# Ortho and para weights of two equivalent nuclei

**Premises and notation.** A diatomic molecule contains two identical nuclei of spin $I$, integer or half-integer. Angular momenta are measured in units of $\hbar$, and $d=2I+1$ is the number of spin states of one nucleus. In a product state $|m_1,m_2\rangle$ the first entry belongs to nucleus 1. The total nuclear spin is $\mathbf K=\mathbf I_1+\mathbf I_2$, with quantum numbers $K$ and $M$. The rotation of the molecule has quantum numbers $J$ and $M_J$.

The molecular state is taken as a Born–Oppenheimer product of an electronic, a vibrational, a rotational and a nuclear-spin factor. The electronic term is a singlet $\Sigma$ term, and the Hamiltonian contains no nuclear-spin operator. The exchange of the nuclei is $P=P_rP_s$, where $P_r$ exchanges their positions and $P_s$ their spins. Each comment below stands beside one short statement and supplies the steps behind it.

## 1. Beside "there are more symmetric than antisymmetric spin states"

**Problem.** Count the eigenstates of $P_s$ with eigenvalues $+1$ and $-1$, and identify the states that cause the difference.

**Solution.** The definition $P_s|m_1,m_2\rangle=|m_2,m_1\rangle$ gives $P_s^2=1$. The operators $(1\pm P_s)/2$ therefore project onto the symmetric and antisymmetric subspaces, and the dimensions $n_\pm$ of these subspaces are the traces of the projectors.

The unit operator has trace $d^2$. A product state contributes 1 to the trace of $P_s$ if $m_1=m_2$ and 0 otherwise, so $\operatorname{Tr}P_s=d$. Hence $n_\pm=\tfrac12(d^2\pm d)$, or

$$n_+=(I+1)(2I+1),\qquad n_-=I(2I+1). \tag{1}$$

The same count can be read from a basis. Each of the $d(d-1)/2$ pairs with $m_1>m_2$ gives one state of each symmetry,

$$\frac{|m_1,m_2\rangle\pm|m_2,m_1\rangle}{\sqrt2}.$$

The $d$ states $|m,m\rangle$ are symmetric and have no antisymmetric partner. They make up the whole excess $n_+-n_-=d$. For $I>0$,

$$\frac{n_+}{n_-}=\frac{I+1}{I}. \tag{2}$$

The symmetric spin states are called **ortho** and the antisymmetric ones **para**. No statistics has entered so far: (1) and (2) hold for bosons and fermions alike.

## 2. Beside "the multiplets alternate in symmetry"

**Problem.** Show that each multiplet of total spin $K$ has a definite exchange symmetry $\varepsilon_K$, and find it without calculating a coupling coefficient.

**Solution.** By the Clebsch–Gordan series, each of the values $K=0,1,\dots,2I$ occurs once. The operator $\mathbf K$ is symmetric in the two nuclei, so $P_s$ commutes with $\mathbf K^2$ and $K_z$. Since a pair of values $K,M$ fixes a state up to a factor, that state is an eigenstate of $P_s$. Since $P_s$ also commutes with the lowering operator $K_-$, the eigenvalue $\varepsilon_K$ is the same for all $M$ in the multiplet.

Now take the trace $t_M$ of $P_s$ within the subspace of fixed $M\ge0$, in two ways. In the coupled basis, every multiplet with $K\ge M$ contributes one state:

$$t_M=\sum_{K=M}^{2I}\varepsilon_K.$$

In the product basis, a contribution requires $m_1=m_2=M/2$. This state exists when $I-M/2$ is an integer, that is, when $2I-M$ is even. Thus

$$t_M=\tfrac12\left[1+(-1)^{2I-M}\right].$$

The formula also gives the correct value 0 for the empty subspace $M=2I+1$. Subtracting neighbouring traces isolates one multiplet:

$$\varepsilon_K=t_K-t_{K+1}=(-1)^{2I-K}. \tag{3}$$

The multiplet $K=2I$ is symmetric, and the sign changes with each step down in $K$. To compare with Problem 1, write the number of states in a multiplet as $(K+1)+K$. The alternating sum then telescopes:

$$n_+-n_-=\sum_{K=0}^{2I}(-1)^{2I-K}\left[(K+1)+K\right]=2I+1,$$

in agreement with (1).

## 3. Beside "exchanging the nuclei gives a factor $(-1)^J$"

**Problem.** Find the effect of $P_r$ on the spatial wavefunction. Include the electronic factor, and show where the labels $g$ and $+$ of a ${}^1\Sigma_g^+$ term enter.

**Solution.** Write the internuclear vector as $\mathbf R=\mathbf R_1-\mathbf R_2=R\,\mathbf n$, with $\mathbf n$ a unit vector. Let $\mathbf r$ stand for all electron positions, measured along laboratory axes from the midpoint of the nuclei. The exchange leaves the midpoint, the centre of mass and $\mathbf r$ unchanged, and it sends $\mathbf n$ to $-\mathbf n$. The internal spatial function is

$$\psi=\Phi(\mathbf r;\mathbf R)\,\chi_v(R)\,Y_{JM_J}(\mathbf n).$$

*Vibration.* The factor $\chi_v$ depends on the distance $R$ and is unchanged, whatever the vibrational quantum number $v$.

*Rotation.* Reversing $\mathbf n$ sends the polar angles $(\vartheta,\varphi)$ to $(\pi-\vartheta,\varphi+\pi)$. The associated Legendre function acquires $(-1)^{J+M_J}$ and the azimuthal exponential acquires $(-1)^{M_J}$. Their product is $(-1)^J$.

*Electrons.* The electrons have not moved, but their wavefunction is defined relative to an axis that has been reversed. Let $\Phi_0(\mathbf r;R)$ be the function for $\mathbf n$ along $z$. The term symbol states three properties of it:

- $\Sigma$: it is unchanged by a rotation of all electron positions about $z$.
- $g$ or $u$: inversion of all electron positions multiplies it by $\eta_i=+1$ or $-1$.
- $+$ or $-$: reflection of all electron positions in a plane containing $z$ multiplies it by $\eta_\sigma=+1$ or $-1$.

A singlet is invariant under rotations of the electron spins, so these need no further attention. For a general direction define

$$\Phi(\mathbf r;\mathbf R)=\Phi_0(U^{-1}\mathbf r;R),$$

where the rotation $U$ carries the $z$ axis into $\mathbf n$. Two choices of $U$ differ by an initial rotation about $z$, so the $\Sigma$ property makes the definition unambiguous.

For the direction $-\mathbf n$ choose $UC$, where $C$ is the half-turn about $y$, namely $(x,y,z)\to(-x,y,-z)$. This half-turn is its own inverse, and it equals the inversion combined with the reflection $y\to-y$. Therefore

$$\Phi(\mathbf r;-\mathbf R)=\Phi_0(CU^{-1}\mathbf r;R)=\eta_i\eta_\sigma\,\Phi(\mathbf r;\mathbf R).$$

Collecting the three factors gives

$$P_r\psi=\eta\,(-1)^J\psi,\qquad \eta=\eta_i\eta_\sigma. \tag{4}$$

The sign $\eta$ is $+1$ for $\Sigma_g^+$ and $\Sigma_u^-$, and $-1$ for $\Sigma_u^+$ and $\Sigma_g^-$. The bare factor $(-1)^J$ for a ${}^1\Sigma_g^+$ term thus uses both labels.

## 4. Beside "the larger weight goes to odd $J$ for fermions and to even $J$ for bosons"

**Problem.** For a ${}^1\Sigma_g^+$ term, find the nuclear-spin weight $w_J$, the number of spin states that can accompany one rotational state $Y_{JM_J}$. Find also the allowed values of $K$.

**Solution.** By the symmetrisation postulate and the spin–statistics theorem, the complete state obeys $P\Psi=(-1)^{2I}\Psi$. Nuclei of integer spin are bosons, and nuclei of half-integer spin are fermions. With (4) and $\eta=+1$, the eigenvalue $\varepsilon$ of $P_s$ must satisfy

$$(-1)^J\varepsilon=(-1)^{2I}.$$

The allowed spin states are those selected by the projector $\tfrac12[1+(-1)^{2I+J}P_s]$. Its trace follows from Problem 1:

$$w_J=\tfrac12(2I+1)\left[2I+1+(-1)^{2I+J}\right]. \tag{5}$$

| Nuclei | Weight of even $J$ | Weight of odd $J$ |
|---|---|---|
| Fermions | $I(2I+1)$, para | $(I+1)(2I+1)$, ortho |
| Bosons | $(I+1)(2I+1)$, ortho | $I(2I+1)$, para |

For $I>0$, the ratio $(I+1)/I$ favours odd $J$ for fermions and even $J$ for bosons. For $I=0$ the weights are 1 and 0, so the odd levels do not exist. A term with $\eta=-1$ has the two columns interchanged.

Inserting (3) into the exchange condition gives $(-1)^J(-1)^{2I-K}=(-1)^{2I}$. The factor $(-1)^{2I}$ cancels, leaving

$$J+K\ \text{even}. \tag{6}$$

In terms of $K$, the rule is therefore the same for both kinds of nuclei. The difference in the table arises because the ortho set contains the top multiplet $K=2I$, which is even for bosons and odd for fermions.

The weight $w_J$ does not include the orientations of the rotation. The full degeneracy of a level is $w_J(2{J}+1)$.

## 5. Beside "the populations are in the ratio of the weights"

**Problem.** Find the equilibrium ratio $\rho=N_{\rm ortho}/N_{\rm para}$ at temperature $T$ for $I>0$, and its behaviour as $T\to0$. Take a classical ideal gas of rigid rotors in one vibrational state of a ${}^1\Sigma_g^+$ term, with nuclear mass $m$ and bond length $r_0$.

**Solution.** With the reduced mass $\mu=m/2$, the rotational energies are

$$E_J=k_B\Theta\,J(J+1),\qquad \Theta=\frac{\hbar^2}{2{\mu}r_0^2k_B}. \tag{7}$$

Put $x=\Theta/T$. The translational, vibrational and electronic factors are common to all levels, so the Boltzmann distribution gives

$$\frac{N_J}{N}=\frac{w_J(2{J}+1)\,e^{-xJ(J+1)}}{Z},$$

where $Z$ is the sum of the numerators. Define two sums without spin weights:

$$Q_e=\sum_{J\ \rm even}(2{J}+1)e^{-xJ(J+1)},\qquad Q_o=\sum_{J\ \rm odd}(2{J}+1)e^{-xJ(J+1)}.$$

The table in Problem 4 then yields

$$\rho_{\rm bosons}=\frac{I+1}{I}\,\frac{Q_e}{Q_o},\qquad \rho_{\rm fermions}=\frac{I+1}{I}\,\frac{Q_o}{Q_e}. \tag{8}$$

Two statements must be kept apart. The reduced populations $N_Je^{xJ(J+1)}/(2{J}+1)$ are proportional to $w_J$, and they alternate in the ratio of the weights at every temperature. The total populations contain the further factor $Q_e/Q_o$ or its inverse.

As $T\to0$, the first term of each sum dominates: $Q_e\to1$, while $Q_o$ vanishes as $3e^{-2x}$. All molecules collect in $J=0$. This level is ortho for bosons and para for fermions, so $\rho$ grows without bound in the first case and tends to zero in the second.

## 6. Beside "at high temperature the even and odd sums are equal"

**Problem.** Find the difference $\Delta=Q_e-Q_o$ in a form suited to small $x$. Determine its sign and the limit of $\rho$ as $T\to\infty$ within the rigid-rotor model.

**Solution.** Put $u=J+\tfrac12$. Then $J(J+1)=u^2-\tfrac14$ and $(-1)^J=\sin\pi u$. The resulting summand is even in $u$, so the sum can be spread over all positive and negative half-odd integers:

$$\Delta=e^{x/4}\sum_{u\in\mathbb Z+1/2}f(u),\qquad f(u)=u\sin(\pi u)\,e^{-xu^2}.$$

The function $f$ is smooth, even and rapidly decreasing. The Poisson summation formula therefore applies in the form

$$\sum_{u\in\mathbb Z+1/2}f(u)=\sum_{k=-\infty}^{\infty}(-1)^k\int_{-\infty}^{\infty}f(u)\cos(2\pi ku)\,du.$$

Differentiating the Gaussian integral $\int_{-\infty}^{\infty}e^{-xu^2}\cos(bu)\,du=\sqrt{\pi/x}\,e^{-b^2/4x}$ with respect to $b$ gives

$$G(b)\equiv\int_{-\infty}^{\infty}u\sin(bu)\,e^{-xu^2}du=\frac{b}{2x}\sqrt{\frac\pi x}\,e^{-b^2/4x}.$$

By the product formula for sine and cosine, the integral in the $k$th term equals $\tfrac12[G((2k+1)\pi)-G((2k-1)\pi)]$. Shifting $k$ by one in the second part makes the two parts equal. Because $G$ is odd, the terms $k$ and $-k-1$ are then equal as well, and the sum becomes $2\sum_{k\ge0}(-1)^kG((2k+1)\pi)$. Hence

$$\Delta=e^{x/4}\left(\frac\pi x\right)^{3/2}\sum_{k=0}^{\infty}(-1)^k(2k+1)\,e^{-\pi^2(2k+1)^2/4x}. \tag{9}$$

For $x\le\pi$, the ratio of the magnitudes of successive terms is at most $3e^{-2\pi^2/x}\le3e^{-2\pi}<1$. By the Leibniz criterion, the sum lies between zero and its first term:

$$0<\Delta<\Delta_1\equiv e^{x/4}\left(\frac\pi x\right)^{3/2}e^{-\pi^2/4x}. \tag{10}$$

For $x>\pi$, the original alternating series in $J$ has successive ratios of at most $3e^{-2x}<1$, so $\Delta$ is positive there too. Equation (8) can now be written as

$$\rho_{\rm bosons}=\frac{I+1}{I}\left(1+\frac{\Delta}{Q_o}\right),\qquad \rho_{\rm fermions}=\frac{I+1}{I}\left(1-\frac{\Delta}{Q_e}\right). \tag{11}$$

As $x\to0$, the bound $\Delta_1$ vanishes, while $Q_e\ge1$ and $Q_o\ge3e^{-2x}$. Both ratios therefore tend to $(I+1)/I$. The boson ratio lies above this limit at every finite temperature, and the fermion ratio lies below it.

The same difference appears in the partition function. From (5),

$$Z=\tfrac12d^2\,(Q_e+Q_o)+\tfrac12(-1)^{2I}d\,\Delta.$$

When $\Delta\to0$, the first term remains. It is half the partition function $d^2(Q_e+Q_o)$ of two distinguishable nuclei, which derives the symmetry number of two.

## 7. Beside "D₂ has weights 6 and 3"

**Problem.** Take as given for D₂ two identical nuclei with $I=1$ and a ${}^1\Sigma_g^+$ term. Construct the nuclear-spin eigenfunctions and assign them to the rotational levels.

**Solution.** For spin 1, the lowering operator acts as $I_-|1\rangle=\sqrt2\,|0\rangle$ and $I_-|0\rangle=\sqrt2\,|{-1}\rangle$. Start from $|1,1\rangle$, which has $K=M=2$, apply $K_-=I_{1-}+I_{2-}$ repeatedly, and normalise. Writing the states as $\xi_{K,M}$,

$$\xi_{2,\pm2}=|{\pm1},{\pm1}\rangle,\qquad \xi_{2,\pm1}=\frac{|{\pm1},0\rangle+|0,{\pm1}\rangle}{\sqrt2},$$

$$\xi_{2,0}=\frac{|1,{-1}\rangle+2|0,0\rangle+|{-1},1\rangle}{\sqrt6}.$$

The state with $M=1$ orthogonal to $\xi_{2,1}$ starts the multiplet $K=1$. Lowering it gives the other two members:

$$\xi_{1,\pm1}=\pm\frac{|{\pm1},0\rangle-|0,{\pm1}\rangle}{\sqrt2},\qquad \xi_{1,0}=\frac{|1,{-1}\rangle-|{-1},1\rangle}{\sqrt2}.$$

The remaining state with $M=0$, orthogonal to $\xi_{2,0}$ and $\xi_{1,0}$, is

$$\xi_{0,0}=\frac{|1,{-1}\rangle-|0,0\rangle+|{-1},1\rangle}{\sqrt3}.$$

Exchanging the entries leaves the five states with $K=2$ and the state with $K=0$ unchanged. It reverses the sign of the three states with $K=1$. This agrees with (3), and it gives $n_+=5+1=6$ and $n_-=3$, as (1) requires.

The symmetry can also be written as an operator. The product $X=\mathbf I_1\cdot\mathbf I_2=\tfrac12[K(K+1)-4]$ takes the values $-2,-1,1$ for $K=0,1,2$. The quadratic that maps these values to $+1,-1,+1$ is

$$P_s=X^2+X-1.$$

The nuclei are bosons, so the six ortho states go with even $J$ and the three para states with odd $J$:

| $J$ | Species | Allowed $K$ | $w_J$ | $w_J(2{J}+1)$ |
|---|---|---|---|---|
| $0$ | ortho | $0$ and $2$ | 6 | 6 |
| $1$ | para | $1$ | 3 | 9 |
| $2$ | ortho | $0$ and $2$ | 6 | 30 |
| $3$ | para | $1$ | 3 | 21 |

Ortho-D₂ thus contains two values of the total nuclear spin, and one of them is zero. By (3), the state $K=0$ is ortho for integer $I$ and para for half-integer $I$.

## 8. Beside "D₂ is ortho and para in the ratio two to one"

**Problem.** Model D₂ as a rigid rotor with the given nuclear mass $m=$ 2.014 amu and an assumed bond length $r_0=$ 0.75 Å. The temperature-dependent numbers below belong to this model.

(a) Find the equilibrium ratio $\rho$ and the ortho fraction between 20 K and 300 K.

(b) Find the departure of $\rho$ from its high-temperature limit at 300 K.

(c) Cool the gas from the high-temperature limit towards $T=0$. Suppose that it exchanges rotational energy with a thermostat, that every molecule keeps its two nuclei, and that no interaction acts on the nuclear spins. Find the final composition and rotational energy.

**Solution.** (a) Equation (7) gives $\Theta=$ 42.8 K. For $I=1$, equation (8) reads $\rho=2Q_e/Q_o$, and the ortho fraction is $\rho/(1+\rho)$.

| $T$ (K) | $x$ | $\rho$ | Ortho fraction |
|---|---|---|---|
| 20 | 2.14 | 48.25 | 0.9797 |
| 40 | 1.07 | 5.717 | 0.8511 |
| 80 | 0.535 | 2.311 | 0.6980 |
| 150 | 0.285 | 2.007 | 0.6675 |
| 300 | 0.143 | 2.000 | 0.6667 |

In the first row, the levels $J=0$ and $J=1$ with their degeneracies 6 and 9 give $\rho\approx\tfrac{2}{3}e^{2x}=$ 48.25. Down the table, the ratio falls towards $(I+1)/I=$ 2 from above, as (11) requires for bosons.

(b) By (11), $\rho-2=2\Delta/Q_o$. At 300 K the odd sum is $Q_o=$ 3.67, and (10) gives $\Delta_1=$ 3.32 × 10⁻⁶. The departure is therefore bounded by $2\Delta_1/Q_o=$ 1.81 × 10⁻⁶. Direct summation over $J$ gives 1.81 × 10⁻⁶.

(c) Under these premises, the operator $P_s$ of each molecule commutes with the whole Hamiltonian. The probabilities of its two eigenvalues are conserved, so the ortho and para fractions keep their high-temperature values $2/3$ and $1/3$. Each species relaxes within its own set of levels. As $T\to0$, the ortho molecules collect in $J=0$ and the para molecules in $J=1$. The mean rotational energy per molecule tends to

$$\bar E=\tfrac23\cdot0+\tfrac13\cdot2k_B\Theta=\tfrac23k_B\Theta,$$

which is 2.46 meV for the model. In full equilibrium it would tend to zero.

Cooling in full equilibrium is compared with cooling at conserved $P_s$ in the figure, which shows the ortho fraction against $T$ for the model with $\Theta=$ 42.8 K. The two nearly coincide above 150 K, but the equilibrium fraction rises to 0.85 at 40 K and tends to 1 as $T\to0$, while the conserved fraction stays at $2/3$. The levels $J=0$ and $J=1$ alone reproduce the equilibrium curve up to about $T=\Theta$ and give too small a fraction at higher temperatures.

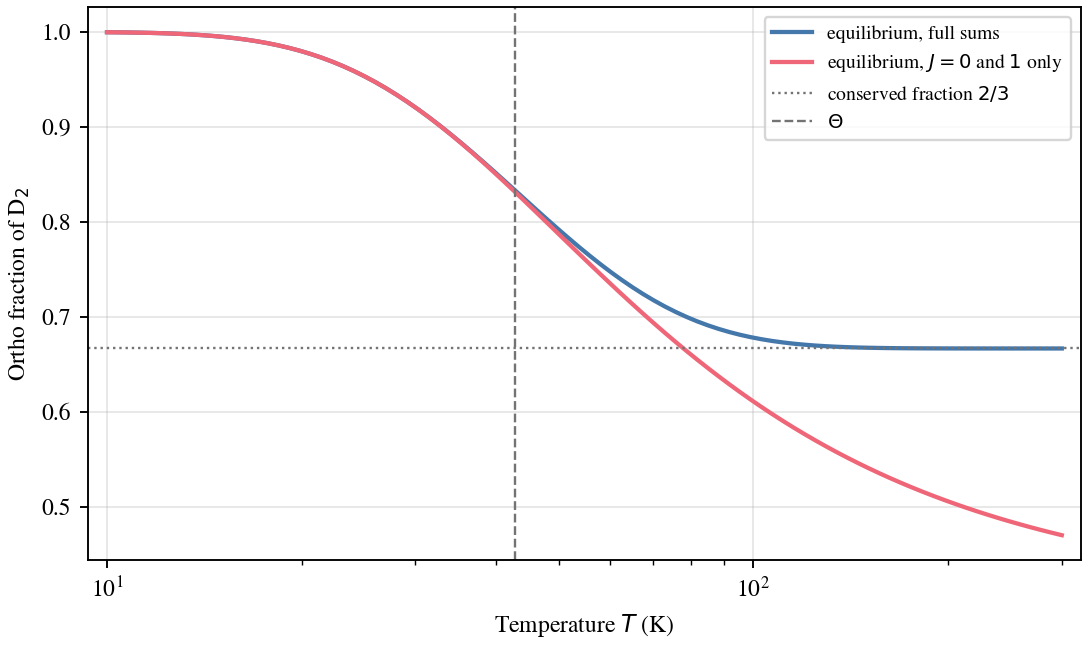

The ratio that survives this cooling contains neither the mass nor the assumed bond length. It is the ratio of the nuclear-spin weights of D₂:

$$\frac{w_{\text{even }J}}{w_{\text{odd }J}}=\frac{(I+1)(2I+1)}{I(2I+1)}\bigg|_{I=1}=\frac{6}{3}=\frac{2}{1}.$$